# What are the natural frequencies of a running saw wire, and why is there a critical speed?

I am modelling a wire saw for slicing silicon ingots. Before the wire touches the ingot, it crosses a free span of 600 mm between two guide rollers. For a string at rest, with tension $T$ and mass per length $m$, I know that $f_n = nc/(2L)$ with $c=\sqrt{T/m}$. But this wire runs along its own axis at a speed $V$.

I have tried two shortcuts, and they disagree. First, a wave gains $V$ in one direction and loses $V$ in the other, so perhaps the frequencies do not change at all. Second, the centrifugal force on the curved wire opposes the tension, so perhaps I should replace $T$ by $T-mV^2$ in the formula. Is either of these right? How are the frequencies derived, and what happens at the "critical speed"?

---

## Answer

Neither shortcut gives the right frequencies. For a flexible wire at constant tension they are

$$
f_n=\frac{n\,(c^2-V^2)}{2Lc},\qquad c=\sqrt{\frac{T}{m}},\qquad n=1,2,3,\dots
$$

and they fall to zero as $V$ approaches $c$. The derivation below starts from Newton's second law and shows along the way what each shortcut misses.

### Premises and notation

Let $x$ be the coordinate along the undeflected wire, measured in the frame of the machine, with the span occupying $0\le x\le L$. Let $w(x,t)$ be the transverse displacement of whichever piece of wire is at position $x$ at time $t$. Subscripts $x$ and $t$ denote partial derivatives.

1. The wire is uniform, with mass per length $m$, and perfectly flexible: it has no bending stiffness, and its internal force is a tension directed along the tangent.
2. The tension $T$ is the force across a section of the running wire. It is constant along the span and in time, and it is held at the same value when $V$ is changed.
3. The wire moves towards $+x$ ("downstream") at a constant speed $V$. Unless stated otherwise, $0\le V<c$.
4. The rollers act as fixed points through which the wire passes, so that $w(0,t)=w(L,t)=0$.
5. The displacement is smooth and the slopes are small, $|w_x|\ll1$. The equation of motion is taken to first order in $w$, for motion in one plane.
6. The free span carries no external load: there is no contact with the ingot, no gravity and no drag or damping.

### 1. The equation of motion

Newton's law applies to a piece of material, so we need the acceleration of a point that travels with the wire. A point that is at $x_0$ at time zero is at $x_0+Vt$ at time $t$, and its transverse position is $w(x_0+Vt,\,t)$. By the chain rule its transverse velocity is

$$
\frac{Dw}{Dt}=w_t+Vw_x .
$$

The second term is present even for a shape that stands still, because the material slides along the slope. Applying the same derivative again, with $V$ constant, gives the acceleration

$$
\frac{D^2w}{Dt^2}=w_{tt}+2w_{xt}V+w_{xx}V^2.
$$

The mixed term is a Coriolis acceleration: the material moves at speed $V$ along a tangent that turns at the angular rate $w_{xt}$. The last term is the centripetal acceleration of material moving at speed $V$ along a path of curvature $w_{xx}$.

Now take the element that lies between $x$ and $x+dx$ at a given instant. Its length is $\sqrt{1+w_x^2}\,dx$, which is $dx$ to first order, so its mass is $m\,dx$. To the same order the transverse component of the tension is $Tw_x$, and the net transverse force from the two ends is

$$
T\,w_x(x+dx,t)-T\,w_x(x,t)=T\,w_{xx}\,dx .
$$

Equating force to mass times acceleration and collecting the terms in $w_{xx}$ gives

$$
m\,(w_{tt}+2w_{xt}V)-(T-mV^2)\,w_{xx}=0. \tag{1}
$$

Dividing by $m$ and using $c^2=T/m$,

$$
w_{tt}+2w_{xt}V-(c^2-V^2)\,w_{xx}=0. \tag{2}
$$

### 2. The general solution

The coefficients are constant, so the differential operator in (2) can be factorised like a quadratic polynomial:

$$
\big[\partial_t+(c+V)\,\partial_x\big]\big[\partial_t-(c-V)\,\partial_x\big]\,w=0 .
$$

Introduce two new variables, both with the dimension of time:

$$
\xi=t-\frac{x}{c+V},\qquad \eta=t+\frac{x}{c-V}.
$$

The chain rule gives $\partial_t=\partial_\xi+\partial_\eta$ and $\partial_x=-\partial_\xi/(c+V)+\partial_\eta/(c-V)$. In each factor one of the two derivatives cancels:

$$
\partial_t+(c+V)\,\partial_x=\frac{2c}{c-V}\,\partial_\eta,\qquad
\partial_t-(c-V)\,\partial_x=\frac{2c}{c+V}\,\partial_\xi .
$$

Equation (2) therefore becomes

$$
\frac{4c^2}{c^2-V^2}\,\frac{\partial^2 w}{\partial\xi\,\partial\eta}=0 .
$$

The prefactor is finite and nonzero for $V<c$. Integrating once in each variable gives

$$
w(x,t)=F\!\left(t-\frac{x}{c+V}\right)+G\!\left(t+\frac{x}{c-V}\right), \tag{3}
$$

with arbitrary functions $F$ and $G$. The first term is a wave running downstream at speed $c+V$, and the second is a wave running upstream at speed $c-V$. Both move at speed $c$ relative to the material.

### 3. The rollers select the frequencies

At the upstream roller, $w(0,t)=0$ requires $F(t)+G(t)=0$ for all $t$, so $G=-F$. At the downstream roller, $w(L,t)=0$ then requires

$$
F\!\left(t-\frac{L}{c+V}\right)=F\!\left(t+\frac{L}{c-V}\right)
$$

for all $t$. The two arguments differ by a constant, so this says that $F$ is periodic, $F(s+\tau)=F(s)$, with

$$
\tau=\frac{L}{c+V}+\frac{L}{c-V}=\frac{2Lc}{c^2-V^2}. \tag{4}
$$

This is the time a wave takes to travel down the span and back.

Equation (4) shows what your first shortcut misses. The changes in *speed* are equal and opposite, but the period is a sum of *times*. Compared with the transit time $L/c$ at rest, the downstream trip is shorter by $LV/[c(c+V)]$ and the upstream trip is longer by $LV/[c(c-V)]$. For $V>0$ the loss exceeds the gain.

A smooth function of period $\tau$ has a Fourier series, which we can write as

$$
F(s)=F_0-\sum_{n=1}^{\infty}\frac{a_n}{2}\,\sin(\omega_n s+\theta_n),\qquad \omega_n=\frac{2\pi n}{\tau}.
$$

The amplitudes $a_n$ and phases $\theta_n$ are set by the initial conditions, and the factor $-1/2$ is a choice of normalisation. The constant $F_0$ drops out of (3) because $G=-F$. The natural frequencies $f_n=\omega_n/(2\pi)=n/\tau$ are therefore

$$
\boxed{\,f_n=\frac{n\,(c^2-V^2)}{2Lc}=\frac{nc}{2L}\,\big(1-\beta^2\big),\qquad \beta=\frac{V}{c}\,} \tag{5}
$$

Since (3) is the general solution, no frequency has been missed. At $V=0$ we recover your formula for the string at rest. For a running wire the frequencies remain whole multiples of the fundamental, and each is lowered by the same fraction $\beta^2$.

### 4. The mode shapes

Take the $n$th term of the series and insert it in (3) with $G=-F$:

$$
w_n=\frac{a_n}{2}\Big[\sin(\omega_nt+k_ux+\theta_n)-\sin(\omega_nt-k_dx+\theta_n)\Big].
$$

With $\omega_n=n\pi(c^2-V^2)/(Lc)$, the upstream and downstream wavenumbers are

$$
k_u=\frac{\omega_n}{c-V}=\frac{n\pi}{L}(1+\beta),\qquad
k_d=\frac{\omega_n}{c+V}=\frac{n\pi}{L}(1-\beta).
$$

Half their sum is $n\pi/L$ and half their difference is $n\pi\beta/L$. The identity $\sin A-\sin B=2\sin\frac{A-B}{2}\cos\frac{A+B}{2}$ then gives

$$
w_n(x,t)=a_n\sin\frac{n\pi x}{L}\,\cos\!\left(\omega_nt+\frac{n\pi\beta x}{L}+\theta_n\right). \tag{6}
$$

The envelope and the nodes are those of the string at rest. The phase of the cosine, however, advances linearly in the downstream direction, by $n\pi\beta$ over the whole span.

Your second shortcut amounts to deleting the Coriolis term from (1). What remains is the equation of a stationary string with tension $T-mV^2$, whose modes have no such phase advance and whose frequencies are $(nc/2L)\sqrt{1-\beta^2}$. Since $\sqrt{1-\beta^2}=1-\beta^2/2+\dots$, the shortcut gives half of the true frequency shift at order $\beta^2$. The Coriolis term supplies the other half.

Deleting the Coriolis term leaves the frequencies too high throughout $0<V<c$, as the plot shows by comparing the fundamental from (5) with both shortcuts, at fixed $T$, $m$ and $L$ and in units of the rest value $c/(2L)$. At $\beta=1/2$ the true fundamental has fallen to 0.75 of its rest value, whereas the second shortcut gives 0.87 and the first predicts no change. The second shortcut does reach zero at the correct speed, $V=c$.

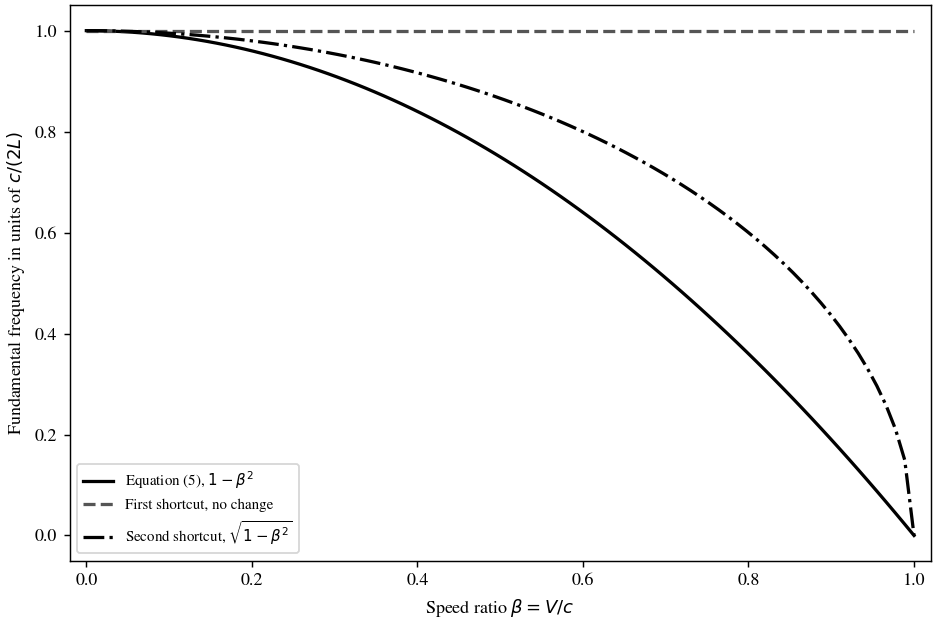

### 5. The critical speed

Define the critical speed as the speed at which the fundamental frequency falls to zero. From (5),

$$
\boxed{\,V_{\mathrm{cr}}=c=\sqrt{\frac{T}{m}}\,} \tag{7}
$$

It does not depend on the span length. Because of the common factor $1-\beta^2$, every higher frequency tends to zero at this same speed. In terms of waves, the upstream wave comes to a standstill in the machine frame, and the round-trip time (4) grows without bound.

In terms of forces, the span loses its stiffness. To see this, relax premise 6 for a moment and apply a small, steady, uniform transverse load $p$ per length, which replaces the zero on the right of (1). A time-independent shape $w_s(x)$ then obeys $-(T-mV^2)\,w_s''=p$. Integrating twice, with $w_s=0$ at both rollers,

$$
w_s(x)=\frac{p\,x(L-x)}{2\,(T-mV^2)},\qquad
\frac{w_s(L/2)}{p}=\frac{L^2}{8\,(T-mV^2)}.
$$

The deflection per unit load diverges as $mV^2\to T$. At $V=c$, any small stationary shape that vanishes at the rollers satisfies (1) with no load. The force per length $Tw_{xx}$ from the tension then equals the centripetal force per length $mV^2w_{xx}$ needed to carry the wire along that shape, and nothing is left over to straighten it.

Below the critical speed, free vibrations stay bounded. Multiplying (1) by $w_t$ and regrouping gives

$$
\partial_t\Big[\tfrac12mw_t^2+\tfrac12(T-mV^2)w_x^2\Big]
+\partial_x\Big[mVw_t^2-(T-mV^2)w_tw_x\Big]=0 .
$$

Integrate over the span. The second bracket vanishes at both rollers, because $w_t=0$ there, so

$$
H=\int_0^L\Big[\tfrac12mw_t^2+\tfrac12(T-mV^2)w_x^2\Big]dx
$$

is constant in time. For $V<c$ both terms are non-negative. The displacement at any point can be found by integrating $w_x$ from either roller, so $2|w|\le\int_0^L|w_x|\,dx$. The Cauchy–Schwarz inequality then yields

$$
w^2\le\frac L4\int_0^Lw_x^2\,dx\le\frac{LH}{2\,(T-mV^2)} .
$$

The straight running wire is thus stable for $V<c$, which is the range in which (5) and (6) have been derived under premises 1–6. For a prescribed speed, the same condition reads $T>mV^2$.

### 6. Numerical illustration

Take your span, $L$ = 600 mm, before contact with the ingot. For the wire, take a model with these assumed parameters: a solid circular section of diameter $d$ = 0.1 mm, a density $\rho$ = 8000 kg/m³, a tension $T$ = 20 N and a running speed $V$ = 20 m/s.

The mass per length is $m=\rho\pi d^2/4$ = 6.28 × 10⁻⁵ kg/m. By (7), the critical speed is $V_{\mathrm{cr}}=\sqrt{T/m}$ = 564 m/s, so the wire runs at $\beta$ = 0.0354.

A wave crosses the span in 1.027 ms going downstream and in 1.103 ms going upstream, compared with 1.063 ms each way at rest. The round trip takes $\tau$ = 2.130 ms. Equation (5) gives the first three frequencies:

| $n$ | At rest (Hz) | Running (Hz) | Decrease (Hz) |
|---|---|---|---|
| 1 | 470.2 | 469.6 | 0.59 |
| 2 | 940.3 | 939.1 | 1.2 |
| 3 | 1410.5 | 1408.7 | 1.8 |

Each frequency is lowered by 0.126 %, and by (6) the phase of the fundamental advances by 0.111 rad across the span. At this running speed the span would become critical if the tension dropped to $mV^2$ = 0.0251 N. At the assumed tension, the model wire has a fundamental of 469.6 Hz, and its critical speed is 28.2 times its running speed.